\section*{The Hull cell by Schwarz--Christoffel mapping: a wrong attempt and its repair}

The primary current distribution on the slanted cathode of a trapezoidal (Hull) cell follows from the quotient of two Schwarz--Christoffel derivatives. The first attempt below is \textbf{wrong}: one of its lines is faulty, and its answer puts the current at the wrong end of the cathode. Stop at each prompt and make your prediction before you read on.

\subsection*{The cell and the premises}

Write $z=x+jy$ with $j^2=-1$. The corners of the cell, in counterclockwise order, are
\begin{equation}
O=(0,0),\qquad N=(a,0),\qquad F=(b,h),\qquad P=(0,h),
\label{eq:corners}
\end{equation}
with $b>a>0$. The side $PO$ is the anode, $ON$ and $FP$ are parallel insulating walls, and $NF$ is the cathode. Its end $N$ is near the anode and its end $F$ is far from it. The anode corners are right angles. The two interior angles at the cathode add up to $\pi$; call the obtuse one $\beta$, so that $\pi/2<\beta<\pi$. With $L$ the cathode length,
\begin{equation}
b-a=-h\cot\beta,\qquad L=\frac{h}{\sin\beta},\qquad \nu\equiv\frac{\beta}{\pi}-\frac12 .
\label{eq:geometry}
\end{equation}

The field is two-dimensional, the bath has a uniform conductivity $\kappa$, and overpotentials and concentration gradients are left out. The potential $\phi$ is then harmonic. It equals $V$ on the anode and $0$ on the cathode, and its normal derivative vanishes on the walls. We require the dissipated power to be finite.

The cathode current density $i=\kappa|\nabla\phi|$ is counted positive. The current per unit depth is $I$, and the mean density is $\bar\imath=I/L$. Position on the cathode is given by the distance $s$ from $N$, or by $\xi=s/L$.

The example is a microcell filled with a cobalt bath, with $\beta=135^\circ$, $h=100$~$\mu$m and $a=50$~$\mu$m. Hence $b=150$~$\mu$m, $L=141$~$\mu$m and $\nu=1/4$. We take the current efficiency to be uniform and the cell shape to be fixed during plating. In this model $i/\bar\imath$ is also the local cobalt thickness divided by its mean.

\subsection*{The wrong attempt}

\paragraph{Step 1: place the corners.}
Map the upper half of the $t$ plane onto the cell. Three boundary points may be chosen freely, so send $t_1=0$ to $N$, $t_2=1$ to $F$ and $t=\infty$ to $O$. The corner $P$ then comes from $t=1/m$, where $0<m<1$ is still to be found. Write $m_1=1-m$.

\paragraph{Step 2: assign the angles.}
The attempt reasons that the gap is widest at $F$, and gives that end the wider interior angle:
\begin{equation}
\theta_F=\beta,\qquad \theta_N=\pi-\beta .
\label{eq:assign}
\end{equation}
Define $\sigma=\theta_N/\pi-1/2$, so that the attempt has $\sigma=-\nu$. We carry $\sigma$ as a symbol, with $|\sigma|<1/2$.

By the Schwarz--Christoffel theorem, a corner of interior angle $\theta$ whose image is a finite point $t_k$ contributes the factor $(t-t_k)^{\theta/\pi-1}$ to $dz/dt$. Since $\theta_F=\pi-\theta_N$, we have on the real axis
\begin{equation}
\left|\frac{dz}{dt}\right|=Mf_\sigma(t),\qquad
f_\sigma(t)=|t|^{\sigma-1/2}\,|1-t|^{-\sigma-1/2}\,|1-mt|^{-1/2},
\label{eq:zmap}
\end{equation}
where $M$ is a positive length.

\paragraph{Step 3: map the potential.}
Let $w=\phi+j\psi$ be the complex potential. The electrodes are lines of constant $\phi$ and the walls are lines of constant $\psi$. In the $w$ plane the cell is therefore a rectangle with sides $V$ and $I/\kappa$, and its four right angles give
\begin{equation}
\left|\frac{dw}{dt}\right|=M_w\,|t(1-t)(1-mt)|^{-1/2},
\label{eq:wmap}
\end{equation}
with a positive constant $M_w$.

\medskip\noindent\textbf{Predict.} The current density is $\kappa|dw/dz|$. Which factors survive when \eqref{eq:wmap} is divided by \eqref{eq:zmap}?

\medskip\noindent The factor of $P$ cancels, because that corner is a right angle in both planes. The corner $O$ lies at infinity and has no factor in either derivative. On the cathode, $0<t<1$, this leaves
\begin{equation}
i=C\left(\frac{1-t}{t}\right)^{\sigma},\qquad C=\frac{\kappa M_w}{M}.
\label{eq:quotient}
\end{equation}

\paragraph{Step 4: fit the lengths.}
Integrate \eqref{eq:zmap} along each side. Use $t=1/(mu)$ for the anode, $t=-u/(1-u)$ for the wall ending at $N$, and $t=1/(1-m_1u)$ for the wall ending at $F$. The anode length and the two wall lengths become
\begin{equation}
h=MH_\sigma,\qquad \ell_N=MA_\sigma,\qquad \ell_F=Mm_1^{-\sigma}A_{-\sigma},
\end{equation}
where
\begin{equation}
\begin{aligned}
H_\sigma&=\int_0^1\frac{(1-mu)^{-\sigma-1/2}}{\sqrt{u(1-u)}}\,du
=\pi\,{}_2F_1\!\left(\tfrac12,\tfrac12+\sigma;1;m\right),\\
A_\sigma&=\int_0^1\frac{u^{\sigma-1/2}}{\sqrt{(1-u)(1-m_1u)}}\,du .
\end{aligned}
\end{equation}
Euler's transformation of the hypergeometric function gives $H_{-\sigma}=m_1^{\sigma}H_\sigma$. With $G_\sigma=A_\sigma/H_\sigma$, the walls are then
\begin{equation}
\ell_N=hG_\sigma,\qquad \ell_F=hG_{-\sigma}.
\label{eq:walls}
\end{equation}
One unknown, $m$, remains, and we fix it by matching the sum of the wall lengths:
\begin{equation}
G_\sigma+G_{-\sigma}=\frac{a+b}{h}.
\label{eq:fit}
\end{equation}
As $m$ rises, each $A$ falls and each $H$ rises, so there is at most one root. For the microcell it is $m=0.755$.

\paragraph{Step 5: normalise.}
Let $K(m)=\int_0^{\pi/2}(1-m\sin^2\chi)^{-1/2}\,d\chi$ be the complete elliptic integral with parameter $m$. Integrating \eqref{eq:wmap} along a wall and along the cathode gives
\begin{equation}
V=2M_wK(m_1),\qquad I=2\kappa M_wK(m).
\label{eq:VI}
\end{equation}
Euler's integral for the hypergeometric function, applied to \eqref{eq:zmap} on $0<t<1$, gives $L=MH_\sigma/\cos\pi\sigma$. Dividing \eqref{eq:quotient} by $I/L$ yields the distribution in parametric form:
\begin{equation}
\frac{i}{\bar\imath}=\frac{H_\sigma}{2K(m)\cos\pi\sigma}\left(\frac{1-t}{t}\right)^{\sigma},\qquad
\xi=\frac{\cos\pi\sigma}{H_\sigma}\int_0^t f_\sigma(u)\,du .
\label{eq:param}
\end{equation}
With the attempt's value $\sigma=-1/4$, the answer is
\begin{equation}
\frac{i_{\mathrm{wrong}}}{\bar\imath}=1.20\left(\frac{t}{1-t}\right)^{1/4}
\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Equation \eqref{eq:wrong} vanishes at $N$, where the cathode is closest to the anode, and grows without bound at $F$, where it is farthest. It gives $i/\bar\imath=0.155$ at $\xi=1/10$ and $1.99$ at $\xi=9/10$. To turn this suspicious trend into a contradiction we need a condition that the true solution must obey.

\medskip\noindent\textbf{Predict.} Would a check of the total current, or of the cell resistance, detect a wrong sign of $\sigma$?

\medskip\noindent Neither would. The mean of \eqref{eq:param} over the cathode is $1$ by construction. The resistance of unit depth, $V/I=K(m_1)/[\kappa K(m)]$, is fixed by $m$, and equation \eqref{eq:fit} for $m$ is even in $\sigma$. The check has to be sensitive to where the current arrives.

Both $\phi$ and the coordinate $x$ are harmonic, so Green's second identity, with $n$ the outward normal, gives
\begin{equation}
\oint\left(\phi\,\frac{\partial x}{\partial n}-x\,\frac{\partial\phi}{\partial n}\right)dl=0 .
\end{equation}

\medskip\noindent\textbf{Predict.} What does each of the four sides contribute?

\medskip\noindent On the walls both normal derivatives vanish. On the anode $x=0$, $\phi=V$ and $\partial x/\partial n=-1$, which contributes $-Vh$. On the cathode $\phi=0$ and $-\partial\phi/\partial n=i/\kappa$. The current-weighted distance of the cathode from the anode must therefore satisfy
\begin{equation}
\langle x\rangle\equiv\frac1I\int_0^L x\,i\,ds=\frac{\kappa Vh}{I},
\qquad x=a+(b-a)\xi .
\label{eq:rule}
\end{equation}
With the attempt's own $V$ and $I$ from \eqref{eq:VI}, the right side is $hK(m_1)/K(m)=77.7$~$\mu$m. Integrating the distribution \eqref{eq:wrong} on the left gives $122$~$\mu$m. The two sides disagree, so the attempt does not solve the stated problem.

\subsection*{The faulty line}

\noindent\textbf{Predict.} Equation \eqref{eq:fit} matched the sum of the wall lengths. What does \eqref{eq:walls} give for each wall separately?

\medskip\noindent With $\sigma=-1/4$ it gives $\ell_N=150$~$\mu$m and $\ell_F=50$~$\mu$m. These are $b$ and $a$, in exchanged order. In the polygon that was actually mapped, the end labelled $N$ is the far one.

The faulty line is \eqref{eq:assign}, which assigns the obtuse angle to the end far from the anode. An interior angle is set by the directions of the two edges that meet there. According to \eqref{eq:corners}, the edges leave $N$ along $(-1,0)$ and $(b-a,h)$, and they leave $F$ along $(-1,0)$ and $(a-b,-h)$. The scalar products give
\begin{equation}
\cos\theta_N=-\frac{b-a}{L}<0,\qquad \cos\theta_F=\frac{b-a}{L}>0 .
\end{equation}
The obtuse angle lies at the \emph{near} end. At the far end the cathode and the long wall enclose an acute wedge of bath.

\subsection*{The mended derivation}

Replace \eqref{eq:assign} by
\begin{equation}
\theta_N=\beta,\qquad \theta_F=\pi-\beta,\qquad \sigma=+\nu .
\end{equation}

\noindent\textbf{Predict.} Let $N$, $F$, $P$ and $O$ have general finite images $t_1$, $t_2$, $t_3$ and $t_4$. Which of $t_1$ and $t_2$ ends up in the denominator of the current density?

\medskip\noindent The two derivatives are
\begin{equation}
\begin{aligned}
\frac{dz}{dt}&\propto(t-t_1)^{\beta/\pi-1}(t-t_2)^{-\beta/\pi}(t-t_3)^{-1/2}(t-t_4)^{-1/2},\\
\frac{dw}{dt}&\propto(t-t_1)^{-1/2}(t-t_2)^{-1/2}(t-t_3)^{-1/2}(t-t_4)^{-1/2}.
\end{aligned}
\end{equation}
The factors of the two anode corners cancel in the quotient, and the cathode current density is
\begin{equation}
\boxed{\,i=C\left|\frac{t-t_2}{t-t_1}\right|^{\beta/\pi-1/2}\,}
\label{eq:result}
\end{equation}
Here $t_1$ belongs to the near, obtuse end, $t_2$ belongs to the far, acute end, and the constant $C$ is fixed by the total current.

Return to $t_1=0$ and $t_2=1$. Equations \eqref{eq:zmap} to \eqref{eq:param} were derived for either sign of $\sigma$, and the root $m$ is unchanged. For the microcell put $\sigma=1/4$ and $q=[(1-t)/t]^{1/4}$, so that $t=1/(1+q^4)$. Then \eqref{eq:param} becomes
\begin{equation}
\frac{i}{\bar\imath}=1.70\,q,\qquad
1-\xi=\frac{2\sqrt2}{H_{1/4}}\int_0^q\frac{dv}{\sqrt{(1+v^4)(m_1+v^4)}} .
\label{eq:mended}
\end{equation}
As $q$ runs from $\infty$ to $0$, the position moves from $N$ to $F$ and the current density falls monotonically.

Both failed checks now succeed. Equation \eqref{eq:walls} gives $\ell_N=50$~$\mu$m and $\ell_F=150$~$\mu$m, which are $a$ and $b$. Integrating \eqref{eq:mended} gives $\langle x\rangle=77.7$~$\mu$m, as \eqref{eq:rule} requires.

\medskip\noindent\textbf{Predict.} The exponent in \eqref{eq:result} is $1/4$. Does the current density diverge as $s^{-1/4}$ at the near end?

\medskip\noindent It does not, because $t$ is not proportional to $s$. Near $N$, equation \eqref{eq:zmap} gives $s\propto t^{\beta/\pi}$, and near $F$ it gives $L-s\propto(1-t)^{1-\beta/\pi}$. Hence
\begin{equation}
i\propto s^{\pi/(2\beta)-1}\quad(s\to0),\qquad
i\propto(L-s)^{\pi/[2(\pi-\beta)]-1}\quad(s\to L).
\label{eq:ends}
\end{equation}
For the microcell the exponents are $-1/3$ and $+1$. They agree with the local solution in a wedge of angle $\theta$. In polar coordinates $(r,\chi)$ about the corner, $r^p\sin p\chi$ is harmonic and vanishes on the cathode, $\chi=0$. The smallest positive $p$ for which its normal derivative vanishes on the wall $\chi=\theta$ is $\pi/(2\theta)$, which gives $i\propto r^{\pi/(2\theta)-1}$.

\subsection*{The size of the error}

\noindent\textbf{Predict.} Is there a point on the cathode where the wrong attempt gives the right current density?

\medskip\noindent The substitution $t^*=(1-t)/(1-mt)$ exchanges the two cathode ends and the two anode corners. It gives
\begin{equation}
\frac{1-t^*}{t^*}=\frac{m_1t}{1-t},\qquad
f_{-\sigma}(t^*)\left|\frac{dt^*}{dt}\right|=m_1^{\sigma}f_\sigma(t).
\end{equation}
Insert these in \eqref{eq:param} and use $H_{-\sigma}=m_1^\sigma H_\sigma$. Reversing the sign of $\sigma$ while replacing $t$ by $t^*$ then leaves $i$ unchanged and turns $\xi$ into $1-\xi$:
\begin{equation}
i_{\mathrm{wrong}}(\xi)=i(1-\xi).
\label{eq:mirror}
\end{equation}
The wrong distribution is the mirror image of the right one. Since $i$ falls monotonically, the attempt is too low on the near half, right at the midpoint, and too high on the far half. Solving \eqref{eq:param} for $t$ at five positions, with each sign of $\sigma$, gives the following values for the microcell.

\begin{center}
\begin{tabular}{cccc}
\hline
$\xi$ & mended $i/\bar\imath$ & wrong $i/\bar\imath$ & wrong/mended\\
\hline
$1/10$ & 1.99 & 0.155 & 0.0778\\
$1/4$ & 1.32 & 0.387 & 0.293\\
$1/2$ & 0.791 & 0.791 & 1\\
$3/4$ & 0.387 & 1.32 & 3.41\\
$9/10$ & 0.155 & 1.99 & 12.9\\
\hline
\end{tabular}
\end{center}

At $\xi=1/10$ the attempt underestimates the model's cobalt thickness by a factor of 12.9, and at $\xi=9/10$ it overestimates it by the same factor. Towards the ends the error factor has no bound: by \eqref{eq:ends} and \eqref{eq:mirror}, the ratio $i_{\mathrm{wrong}}/i$ varies as $\xi^{4/3}$ near $N$ and as $(1-\xi)^{-4/3}$ near $F$.

Integrating $i/\bar\imath$ from $\xi=0$ to $1/2$ shows that the near half of the cathode receives 80.5\% of the cobalt, whereas the attempt assigns it 19.5\%. The point that plates at the mean rate lies 54.7~$\mu$m along the cathode from $N$. The attempt puts it at 86.7~$\mu$m, which is 32.0~$\mu$m too far along a cathode 141~$\mu$m long.

Where along the cathode does the wrong attempt misplace the cobalt? The plot shows $i/\bar\imath$ against $\xi$ for both signs of $\sigma$ in the microcell, with $\beta=135^\circ$, $h=100$~$\mu$m and $a=50$~$\mu$m, and stops just short of the two ends. The mended curve falls from $N$ to $F$ and passes the mean at $\xi=0.387$, while the wrong curve, its mirror image, crosses it at the midpoint and reaches the mean only at $\xi=0.613$.

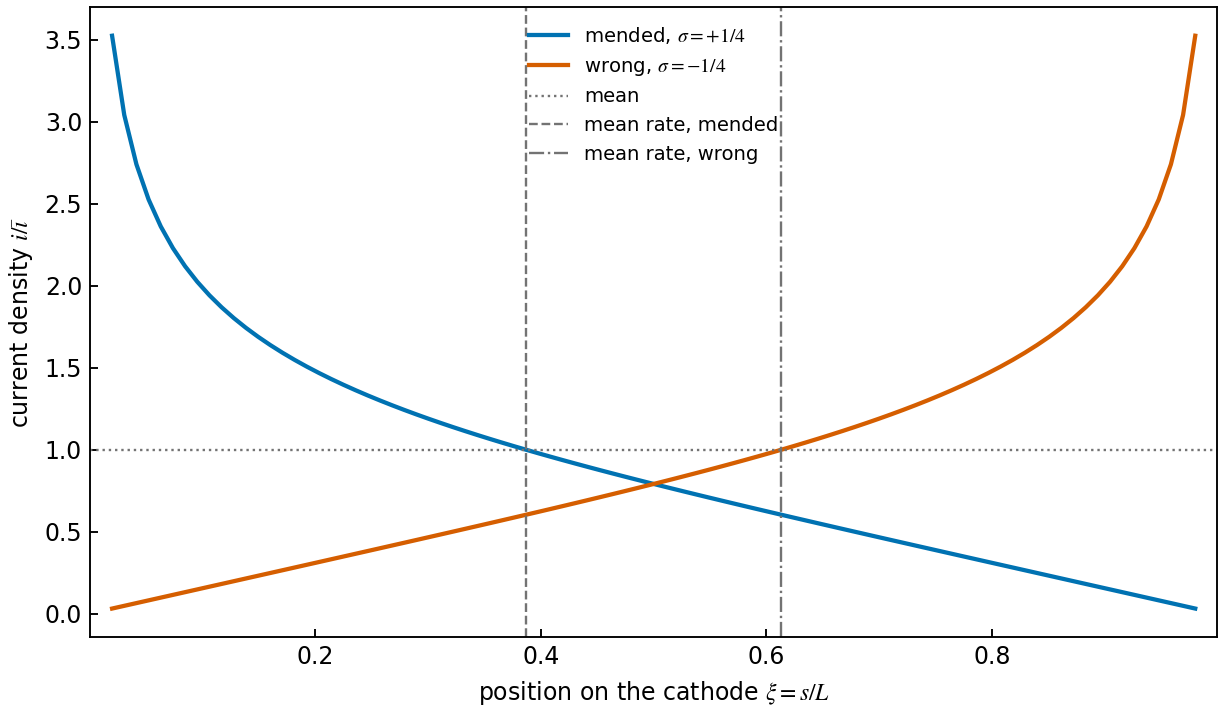

